# The dynamic dipole polarisability of hydrogen from the $l=1$ Sturmian resolvent

## 1. Premises and conventions

I take a nonrelativistic, spinless electron bound to a fixed point proton. I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are then in Bohr radii $a_0$, energies and photon energies in hartrees $E_h$, and polarisabilities in units of $4\pi\varepsilon_0a_0^3$. The speed of light is $c=1/\alpha_{\mathrm f}$, where $\alpha_{\mathrm f}$ is the fine-structure constant; I keep the plain letter $\alpha$ for the polarisability. The Hamiltonian and its ground state are

$$H=-\tfrac12\nabla^2-\frac1r,\qquad \psi_0=2e^{-r}\,Y_{00},\qquad E_0=-\tfrac12 .$$

About the light I make three assumptions.

1. Its electric field is uniform over the atom (the dipole approximation). It points along $z$ and equals $\mathcal E\cos\omega t$ with $\omega\ge0$, switched on adiabatically from the remote past.
2. I keep the response to first order in $\mathcal E$.
3. The radiation emitted by the atom does not act back on it, so the levels have no width. I therefore exclude frequencies that coincide with a discrete transition.

The electron has charge $-1$, so the dipole operator is $-z$ and the perturbation is $z\,\mathcal E\cos\omega t$. I define $\alpha(\omega)$ through the induced mean dipole moment,

$$d(t)=-\langle z\rangle=\mathcal E\,\mathrm{Re}\!\left[\alpha(\omega)\,e^{-i\omega t}\right].$$

## 2. Reduction to one radial matrix element

I write the driven state as

$$\psi=e^{-iE_0t}\left[\psi_0+\mathcal E\left(\phi_+e^{-i\omega t}+\phi_-e^{i\omega t}\right)\right].$$

Inserting this in the time-dependent Schrödinger equation and collecting the terms of first order in $\mathcal E$ at each frequency gives

$$(H-E_0\mp\omega)\,\phi_\pm=-\tfrac12\,z\psi_0 .$$

By parity the ground state has no dipole moment, and $\phi_\pm$ are orthogonal to $\psi_0$, so the norm is unchanged at this order. The moment comes from the cross terms:

$$d(t)=-2\mathcal E\,\mathrm{Re}\!\left[\langle\psi_0|z|\phi_+\rangle e^{-i\omega t}+\langle\psi_0|z|\phi_-\rangle e^{i\omega t}\right].$$

I solve for $\phi_\pm$ with the resolvent. The second matrix element is real, because $E_0-\omega$ lies below every level that $z$ connects to the ground state, so I may replace its factor $e^{i\omega t}$ by $e^{-i\omega t}$ under the real part. Comparison with the definition gives

$$\alpha(\omega)=T(E_0+\omega)+T(E_0-\omega),\qquad T(E)=\langle\psi_0|\,z\,(H-E)^{-1}z\,|\psi_0\rangle. \tag{1}$$

A switching factor $e^{\eta t}$ with $\eta\to0^+$ turns $\omega$ into $\omega+i0$ in the first term. This fixes the meaning of that term above the ionisation threshold $\omega=1/2$.

Since $\cos\theta\,Y_{00}=Y_{10}/\sqrt3$, the source is a pure $p$ wave:

$$z\psi_0=\frac{u(r)}{r}\,Y_{10},\qquad u(r)=\frac{2}{\sqrt3}\,r^2e^{-r}.$$

$H$ conserves angular momentum, so I need the resolvent in the $l=1$ sector alone. There the centrifugal term $l(l+1)/2r^2$ equals $1/r^2$, and the problem becomes

$$T(E)=\int_0^\infty u\,g\,dr,\qquad (h-E)\,g=u,\qquad h=-\frac12\frac{d^2}{dr^2}+\frac1{r^2}-\frac1r, \tag{2}$$

with $g$ square integrable and regular at the origin. The continuous spectrum of the Coulomb operator $h$ is $E\ge0$. I begin with real $E<0$ and write

$$E=-\frac1{2\nu^2},\qquad \nu>0 .$$

The two energies in (1) then correspond to

$$\nu_\pm=(1\mp2\omega)^{-1/2}. \tag{3}$$

From here on I write $T(\nu)$ for the value of $T$ at $E=-1/2\nu^2$.

## 3. The Sturmian basis

I look for functions on which $h-E$ acts as a multiple of $1/r$ at the fixed energy $E$. With $x=2r/\nu$,

$$h-E=\frac4{\nu^2}\left[-\frac12\frac{d^2}{dx^2}+\frac1{x^2}+\frac18\right]-\frac1r .$$

I try $S=x^2e^{-x/2}L(x)$, which is regular at the origin and decays at infinity when $L$ is a polynomial. Its second derivative is

$$S''=x^2e^{-x/2}\left[L''+\left(\frac4x-1\right)L'+\left(\frac2{x^2}-\frac2x+\frac14\right)L\right].$$

The terms in $L/x^2$ and the constant multiple of $L$ cancel against the rest of the bracket, leaving

$$-\frac12S''+\frac S{x^2}+\frac S8=-\frac12\,x\,e^{-x/2}\left[xL''+(4-x)L'-2L\right].$$

The associated Laguerre polynomial $L_k^{3}$ obeys $xL''+(4-x)L'+kL=0$. With this choice the right side is $(k+2)S/2x$. I put $n=k+2$ and define

$$S_n(r)=x^2e^{-x/2}L_{n-2}^{3}(x),\qquad n=2,3,\dots$$

Restoring the factor $4/\nu^2$ and using $x=2r/\nu$, I obtain

$$(h-E)\,S_n=\left(\frac n\nu-1\right)\frac{S_n}{r}. \tag{4}$$

My normalisation of the polynomials is

$$L_k^3(x)=\sum_{j=0}^k\frac{(k+3)!}{(k-j)!\,(j+3)!}\,\frac{(-x)^j}{j!}.$$

Because $dr/r=dx/x$, their orthogonality with the weight $x^3e^{-x}$ reads

$$\int_0^\infty\frac{S_nS_m}{r}\,dr=N_n\,\delta_{nm},\qquad N_n=\frac{(n+1)!}{(n-2)!}=n^3-n. \tag{5}$$

The Laguerre polynomials are complete for that weight. Hence the functions $S_n/\sqrt{N_nr}$ form a complete orthonormal set in $L^2(0,\infty)$, labelled by the discrete index $n$.

## 4. The resolvent as a discrete sum

I multiply $(h-E)g=u$ by $S_n$ and integrate. Both $S_n$ and $g$ are regular at the origin and decay at infinity, so I can move $h-E$ onto $S_n$. Equation (4) then gives

$$\left(\frac n\nu-1\right)\int_0^\infty\frac{S_n\,g}{r}\,dr=J_n,\qquad J_n\equiv\int_0^\infty S_n\,u\,dr. \tag{6}$$

The same step with zero on the right locates the bound states. If $\nu$ is none of the integers $2,3,\dots$, every projection of a homogeneous solution vanishes, and by completeness so does the solution. If $\nu=n$, equation (4) shows that $S_n$ is an eigenfunction. The discrete $l=1$ levels are therefore $E_n=-1/2n^2$ with $n\ge2$, and at any other negative energy $g$ exists and is unique.

Next I write the integrand of (2) as the product of $\sqrt r\,u$ and $g/\sqrt r$. The first factor is square integrable by inspection. For the second, $g$ has finite norm and finite kinetic energy, so $\int g^2\,dr$ and $\int g^2r^{-2}\,dr$ are finite, and the Cauchy–Schwarz inequality makes $\int g^2r^{-1}\,dr$ finite. Parseval's theorem applies, and with (6) it gives

$$T(\nu)=\sum_{n=2}^\infty\frac{J_n}{N_n}\int_0^\infty\frac{S_n\,g}{r}\,dr=\sum_{n=2}^\infty\frac{\nu}{n-\nu}\,\frac{J_n^2}{N_n}. \tag{7}$$

This sum is the full matrix element of the resolvent, so it includes the contribution of the ionisation continuum.

## 5. The overlap integrals

In the variable $x$ the two exponentials in $J_n$ combine to $e^{-sx}$ with $s=(1+\nu)/2$:

$$J_n=\frac2{\sqrt3}\left(\frac\nu2\right)^3\int_0^\infty x^4e^{-sx}L_k^3(x)\,dx,\qquad k=n-2 .$$

I first do the integral with one power of $x$ fewer. Integrating the polynomial term by term produces $(j+3)!/s^{j+4}$, which cancels the factorial $(j+3)!$ in the coefficients. What remains is a binomial sum:

$$\int_0^\infty x^3e^{-sx}L_k^3\,dx=\frac{N_n}{s^4}\sum_{j=0}^k\binom kj\left(-\frac1s\right)^j=N_n\,\frac{(s-1)^k}{s^{k+4}} .$$

Applying $-d/ds$ supplies the missing power:

$$\int_0^\infty x^4e^{-sx}L_k^3\,dx=N_n\,\frac{(s-1)^{k-1}}{s^{k+5}}\,(4s-k-4).$$

Now $4s-k-4=2\nu-n$. I introduce

$$q=\frac{s-1}{s}=\frac{\nu-1}{\nu+1},$$

and the overlap becomes

$$J_n=\frac{16}{\sqrt3}\,\frac{\nu^3}{(1+\nu)^6}\,N_n\,(2\nu-n)\,q^{\,n-3}. \tag{8}$$

For $n=2$ the negative power of $q$ causes no singularity, since $(2\nu-2)/q=2(1+\nu)$. Substituting (8) in (7), I get

$$T(\nu)=\frac{2^8\,\nu^7}{3(1+\nu)^{12}}\sum_{n=2}^\infty\frac{(n^3-n)(n-2\nu)^2}{n-\nu}\;q^{\,2n-6}. \tag{9}$$

I can now leave the real axis. The principal branch of $\nu=(-2E)^{-1/2}$ maps the energy plane, cut along $E\ge0$, onto the half-plane $\mathrm{Re}\,\nu>0$. There $|q|<1$, so (9) converges uniformly on compact sets that avoid $\nu=2,3,\dots$ and defines an analytic function. The resolvent is analytic off the spectrum as well. The two agree for real $\nu$, so by the identity theorem (9) holds throughout the half-plane, apart from those points.

## 6. Summation in closed form

The coefficient in (9) is a polynomial in $n$ divided by $n-\nu$. I carry out the division with the two identities

$$(n-2\nu)^2=(n-\nu)(n-3\nu)+\nu^2,$$

$$n^3-n=(n-\nu)(n^2+\nu n+\nu^2-1)+\nu(\nu^2-1).$$

Used in turn, they give

$$\frac{(n^3-n)(n-2\nu)^2}{n-\nu}=(n^3-n)(n-3\nu)+\nu^2(n^2+\nu n+\nu^2-1)+\frac{\nu^3(\nu^2-1)}{n-\nu}.$$

I set $y=q^2$ and take a factor $q^{-2}$ out of the sum, so that the remaining power is $y^{n-2}=y^k$. Then

$$T(\nu)=\frac{2^8\,\nu^7}{3(\nu+1)^{10}(\nu-1)^2}\left[A+B+\nu^3(\nu^2-1)\,\Phi\right], \tag{10}$$

where $A$ and $B$ are the sums of the first and second polynomial against $y^k$, and $\Phi=\sum_{k\ge0}y^k/(k+2-\nu)$. To evaluate $A$ and $B$ I need

$$\frac1{1-y}=\frac{(1+\nu)^2}{4\nu},\qquad \frac y{1-y}=\frac{(\nu-1)^2}{4\nu}.$$

**The sum $A$.** Since $n^3-n=(k+1)(k+2)(k+3)$, three derivatives of the geometric series give $\sum(n^3-n)y^k=6/(1-y)^4$. Applying $y\,d/dy$ gives $\sum k\,(n^3-n)y^k=24y/(1-y)^5$. With $n-3\nu=k+2-3\nu$,

$$A=\frac{6}{(1-y)^4}\left[2-3\nu+\frac{4y}{1-y}\right]=\frac{3(1+\nu)^8(1-2\nu^2)}{2^7\,\nu^5}.$$

**The sum $B$.** In terms of $k$ the quadratic is $k(k-1)+(5+\nu)k+\nu^2+2\nu+3$. The geometric series and its first two derivatives give

$$B=\frac{\nu^2}{1-y}\left[\frac{2y^2}{(1-y)^2}+\frac{(5+\nu)\,y}{1-y}+\nu^2+2\nu+3\right]=\frac{(1+\nu)^3(11\nu^3+7\nu^2+5\nu+1)}{2^5\,\nu}.$$

Over the common denominator $2^7\nu^5$, and with $(1+\nu)^3$ taken out, the numerator of $A+B$ is

$$3(1+\nu)^5(1-2\nu^2)+4\nu^4(11\nu^3+7\nu^2+5\nu+1).$$

It vanishes at $\nu=1$. Dividing by $\nu-1$, I find

$$A+B=\frac{(1+\nu)^3(\nu-1)\,p(\nu)}{2^7\,\nu^5},$$

$$p(\nu)=38\nu^6+36\nu^5-\nu^4-42\nu^3-42\nu^2-18\nu-3 .$$

**The sum $\Phi$.** The Gauss function is ${}_2F_1(a,b;c';y)=\sum_k(a)_k(b)_k\,y^k/[(c')_k\,k!]$, where $(a)_k$ is the rising factorial. Because $(1)_k=k!$ and $(b)_k/(b+1)_k=b/(b+k)$, the choice $b=2-\nu$ gives

$$\Phi=\frac{{}_2F_1(1,2-\nu;3-\nu;y)}{2-\nu}.$$

Putting the three sums into (10), I arrive at the result:

$$\boxed{\;\alpha(\omega)=T(\nu_+)+T(\nu_-),\qquad \nu_\pm=(1\mp2\omega)^{-1/2},\;}$$

$$\boxed{\;T(\nu)=\frac{2\nu^2\,p(\nu)}{3(\nu-1)(\nu+1)^7}+\frac{2^8\,\nu^{10}}{3(\nu-1)(\nu+1)^9(2-\nu)}\;{}_2F_1\!\left(1,2-\nu;3-\nu;\Big(\frac{\nu-1}{\nu+1}\Big)^{2}\right).\;} \tag{11}$$

Each of the two terms of $\alpha$ is thus a rational function of $\nu$ plus one Gauss function with a rational coefficient.

The pole at $\nu=1$ in each part of (11) is removable in their sum. Since $p(1)=-32$, the rational part has residue $-1/6$ there. The Gauss function equals 1 at $y=0$, so the second part has residue $+1/6$.

Above threshold, the prescription $\omega+i0$ gives $\nu_+=i/\sqrt{2\omega-1}$, which lies on the edge of the half-plane and has $|y|=1$. To reach it I write $1/(k+2-\nu)=\int_0^1t^{k+1-\nu}dt$ and sum under the integral:

$$\Phi=\int_0^1\frac{t^{1-\nu}}{1-yt}\,dt,\qquad \mathrm{Re}\,\nu<2. \tag{12}$$

For finite nonzero $\nu$ we have $y\ne1$, so this integral is continuous up to the imaginary $\nu$ axis. With (12) as the value of $\Phi$, equation (11) therefore holds for $\omega>1/2$ too.

## 7. Poles and oscillator strengths

Equation (9) shows that $T$ has simple poles at $\nu=2,3,\dots$, each coming from one term of the sum. For $\omega>0$ the parameter $\nu_-$ lies between 0 and 1 and meets none of them. The parameter $\nu_+$ equals $n$ at

$$\omega_n=\frac12\left(1-\frac1{n^2}\right),$$

which are the Lyman frequencies. The lowest is Lyman-$\alpha$, at $\omega_2=3/8$.

Near a level the resolvent gives $T\simeq|z_n|^2/(E_n-E)$, where $z_n$ is the matrix element of $z$ between $1s$ and the $np$ state with $m=0$. Also

$$E_n-E=\frac{(n-\nu)(n+\nu)}{2n^2\nu^2}\simeq\frac{n-\nu}{n^3}.$$

I multiply (9) by this factor and let $\nu\to n$. This yields the squared matrix element and the oscillator strength $f_n\equiv2\omega_n|z_n|^2$:

$$|z_n|^2=\frac{2^8\,n^7(n-1)^{2n-5}}{3\,(n+1)^{2n+5}},\qquad f_n=\frac{2^8\,n^5(n-1)^{2n-4}}{3\,(n+1)^{2n+4}}. \tag{13}$$

For Lyman-$\alpha$ this is $f_2=2^{13}/3^9$.

By the spectral theorem, $T(E_0+\omega)=\int d\mu(\Delta)/(\Delta-\omega)$, where $\mu$ is a positive measure on the excitation energies $\Delta\ge3/8$. It has weight $|z_n|^2$ at each $\omega_n$ and a continuous part above $1/2$. Adding the term with $-\omega$, I get

$$\alpha(\omega)=\int\frac{2\Delta\,d\mu(\Delta)}{\Delta^2-\omega^2}. \tag{14}$$

For $0\le\omega<3/8$ the integrand is positive and increases with $\omega$. So $\alpha$ is positive and increasing below Lyman-$\alpha$, and the $2p$ contribution alone is a lower bound:

$$\alpha(\omega)>\alpha_{2p}(\omega)\equiv\frac{f_2}{\omega_2^2-\omega^2}. \tag{15}$$

## 8. The Cauchy series

Expanding (14) in $\omega^2$ gives a power series with positive coefficients $\int2\Delta^{-2j-1}d\mu$. Its radius of convergence is $3/8$, the position of the nearest pole.

To find the first two coefficients I go back to (9) and put $\epsilon=\nu-1$. Since $q$ is of order $\epsilon$, the term with index $n\ge3$ is of order $\epsilon^{2n-6}$. Through order $\epsilon^2$ I therefore need the three terms $n=2,3,4$:

$$t_2=\frac{2^{11}\nu^7}{(1+\nu)^{10}(2-\nu)}=2+6\epsilon+\frac{11}{2}\epsilon^2+\dots,$$

$$t_3=\frac{2^{11}\nu^7(3-2\nu)^2}{(1+\nu)^{12}(3-\nu)}=\frac14-\frac58\epsilon-\frac{11}{16}\epsilon^2+\dots,$$

$$t_4=\frac{5\cdot2^{12}\,\nu^7(2-\nu)^2(\nu-1)^2}{(1+\nu)^{14}(4-\nu)}=\frac5{12}\epsilon^2+\dots$$

Their sum is

$$T=\frac94+\frac{43}8\epsilon+\frac{251}{48}\epsilon^2+O(\epsilon^3).$$

From (3), $\epsilon_\pm=\pm\omega+\tfrac32\omega^2+O(\omega^3)$, so

$$T(\nu_\pm)=\frac94\pm\frac{43}8\,\omega+\frac{319}{24}\,\omega^2+O(\omega^3).$$

The odd powers cancel in the sum, and I obtain

$$\alpha(\omega)=\frac92+\frac{319}{12}\,\omega^2+O(\omega^4). \tag{16}$$

I call the first two terms $\alpha_{\mathrm C}(\omega)$. The omitted coefficients are positive, so $\alpha_{\mathrm C}$ is a second lower bound on $\alpha$ below Lyman-$\alpha$.

Against the exact polarisability (11), plotted on a logarithmic scale up to just below the pole at $\omega_2=3/8$, the two lower bounds succeed at opposite ends of the range. The Cauchy form $\alpha_{\mathrm C}$ follows $\alpha$ at low frequency but misses the pole, while $\alpha_{2p}$ supplies only 66 per cent of the static value but follows the rise towards Lyman-$\alpha$. The two bounds cross near $\omega=0.28$, above which $\alpha_{2p}$ is the better one.

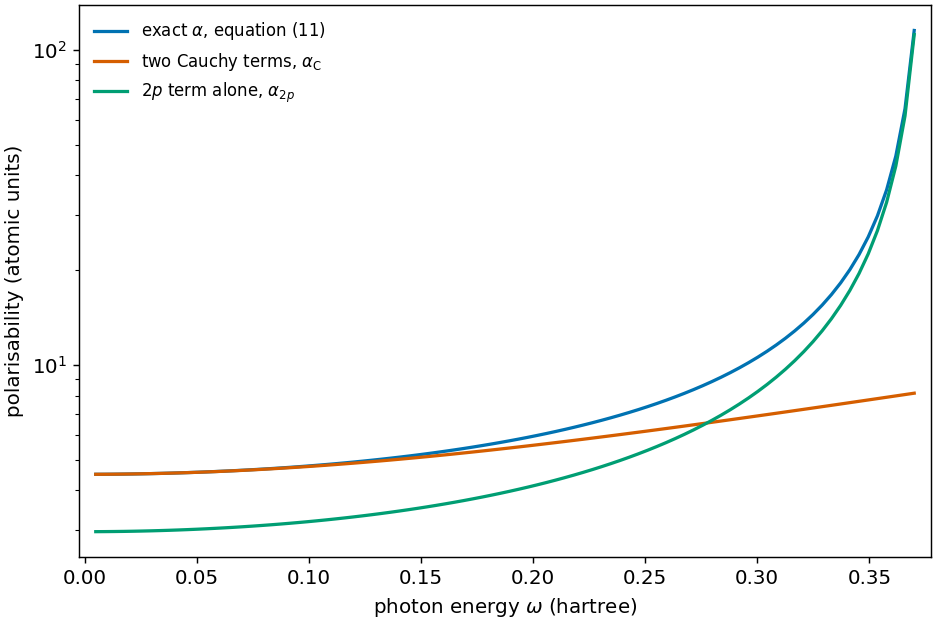

I can check the static value without the Sturmian basis. Direct substitution shows that at $E=E_0$ equation (2) is solved by $g=(2/\sqrt3)(r^2+r^3/2)e^{-r}$. Then $\int ug\,dr=9/4$. The derivative $dT/dE$ is the matrix element of the squared resolvent, $\int g^2dr=43/8$. Both values agree with the expansion above.

## 9. The high-frequency limit

As $|\omega|\to\infty$, both $\nu_\pm$ tend to zero. Subtracting $2\nu^2$ from the rational part of (11) leaves

$$\frac{2\nu^2p(\nu)}{3(\nu-1)(\nu+1)^7}-2\nu^2=\frac{2\nu^6\,(1+6\nu+4\nu^2+18\nu^3+3\nu^4)}{3(1-\nu)(1+\nu)^7},$$

which is of order $\nu^6$.

The Gauss function needs a bound, because its argument tends to 1. For $|y|\le1$ and $0\le t\le1$ I have $1-t\le|1-yt|$, and hence

$$|1-y|\le|1-yt|+|y|(1-t)\le2\,|1-yt| .$$

For $0\le\mathrm{Re}\,\nu\le1$ I also have $|t^{1-\nu}|\le1$. Equation (12) then gives

$$|\Phi|\le\frac2{|1-y|}=\frac{|1+\nu|^2}{2|\nu|}.$$

The coefficient of $\Phi$ in (11) is of order $\nu^{10}$, so that part is at most of order $\nu^9$. Thus $T=2\nu^2+O(\nu^6)$, and

$$\alpha(\omega)=\frac2{1-2\omega}+\frac2{1+2\omega}+O(\omega^{-3})=-\frac1{\omega^2}+O(\omega^{-3}). \tag{17}$$

This is a limit of the model of section 1, with the dipole coupling retained at every frequency. The estimate also holds for imaginary frequency $\omega=i\xi$. There (14) and monotone convergence give $\xi^2\alpha\to\int2\Delta\,d\mu$, so (17) implies that the oscillator strengths, continuum included, sum to 1.

## 10. Illustration: Rayleigh scattering below Lyman-$\alpha$

I treat elastic scattering as the radiation of the induced moment. Below Lyman-$\alpha$ the polarisability is real, so $d=\alpha\,\mathcal E\cos\omega t$. Larmor's formula for a nonrelativistic point dipole, $P=2\ddot d^{\,2}/3c^3$, gives the mean power $\omega^4\alpha^2\mathcal E^2/3c^3$. The mean incident intensity is $c\,\mathcal E^2/8\pi$. Their ratio is the cross section,

$$\sigma(\omega)=\sigma_{\mathrm T}\,\omega^4\alpha(\omega)^2,\qquad \sigma_{\mathrm T}=\frac{8\pi}3\,\alpha_{\mathrm f}^4\,a_0^2, \tag{18}$$

where $\omega$ and $\alpha$ are the pure numbers in atomic units. The prefactor is the Thomson cross section, 6.652 × 10⁻²⁵ cm². Inserting (16) gives the long-wavelength form

$$\frac{\sigma}{\sigma_{\mathrm T}}=\frac{81}4\,\omega^4\left[1+\frac{319}{27}\,\omega^2+O(\omega^4)\right].$$

A vacuum wavelength $\lambda$ corresponds to $\omega=2\pi\hbar c/(\lambda E_h)$, with the constants in ordinary units. For the fixed proton of my model, Lyman-$\alpha$ falls at 121.50 nm, and its oscillator strength is 0.4162.

I work through the wavelength 150 nm, for which $\omega$ is 0.3038. Equation (3) gives 1.596 for $\nu_+$ and 0.7887 for $\nu_-$. The Gauss functions in (11) take the values 1.0157 and 1.0077. The terms $T(\nu_+)$ and $T(\nu_-)$ are then 9.670 and 1.313, and their sum is a polarisability of 10.98 atomic units. By (18) the cross section is 6.83 × 10⁻²⁵ cm².

The table repeats this evaluation across the range. Its last two columns give the fraction of the cross section that I recover on replacing $\alpha$ by each of the two lower bounds.

| $\lambda$ (nm) | $\omega$ | $\alpha$ | $\sigma/\sigma_{\mathrm T}$ | $\sigma$ (cm²) | $(\alpha_{\mathrm C}/\alpha)^2$ | $(\alpha_{2p}/\alpha)^2$ |
|---|---|---|---|---|---|---|
| 1000 | 0.0456 | 4.556 | 8.95 × 10⁻⁵ | 5.95 × 10⁻²⁹ | 0.9997 | 0.435 |
| 500 | 0.0911 | 4.733 | 0.00154 | 1.03 × 10⁻²⁷ | 0.9947 | 0.442 |
| 250 | 0.182 | 5.628 | 0.0350 | 2.33 × 10⁻²⁶ | 0.9147 | 0.474 |
| 150 | 0.304 | 10.98 | 1.03 | 6.83 × 10⁻²⁵ | 0.4007 | 0.614 |
| 130 | 0.350 | 26.39 | 10.5 | 6.99 × 10⁻²⁴ | 0.0866 | 0.787 |
| 125 | 0.365 | 56.91 | 57.2 | 3.80 × 10⁻²³ | 0.0199 | 0.888 |

The cross section rises monotonically towards the resonance, as (14) requires. At 500 nm the two-term Cauchy series reproduces it to within one per cent, while the $2p$ term alone gives less than half. At 125 nm the Cauchy terms give less than a tenth and the $2p$ term more than four fifths. As $\omega$ approaches $3/8$ from below, the pole term diverges while the rest of (14) stays finite, so the undamped cross section tends asymptotically to

$$\sigma\simeq\sigma_{\mathrm T}\,\frac{f_2^2\,\omega_2^2}{4\,(\omega_2-\omega)^2}.$$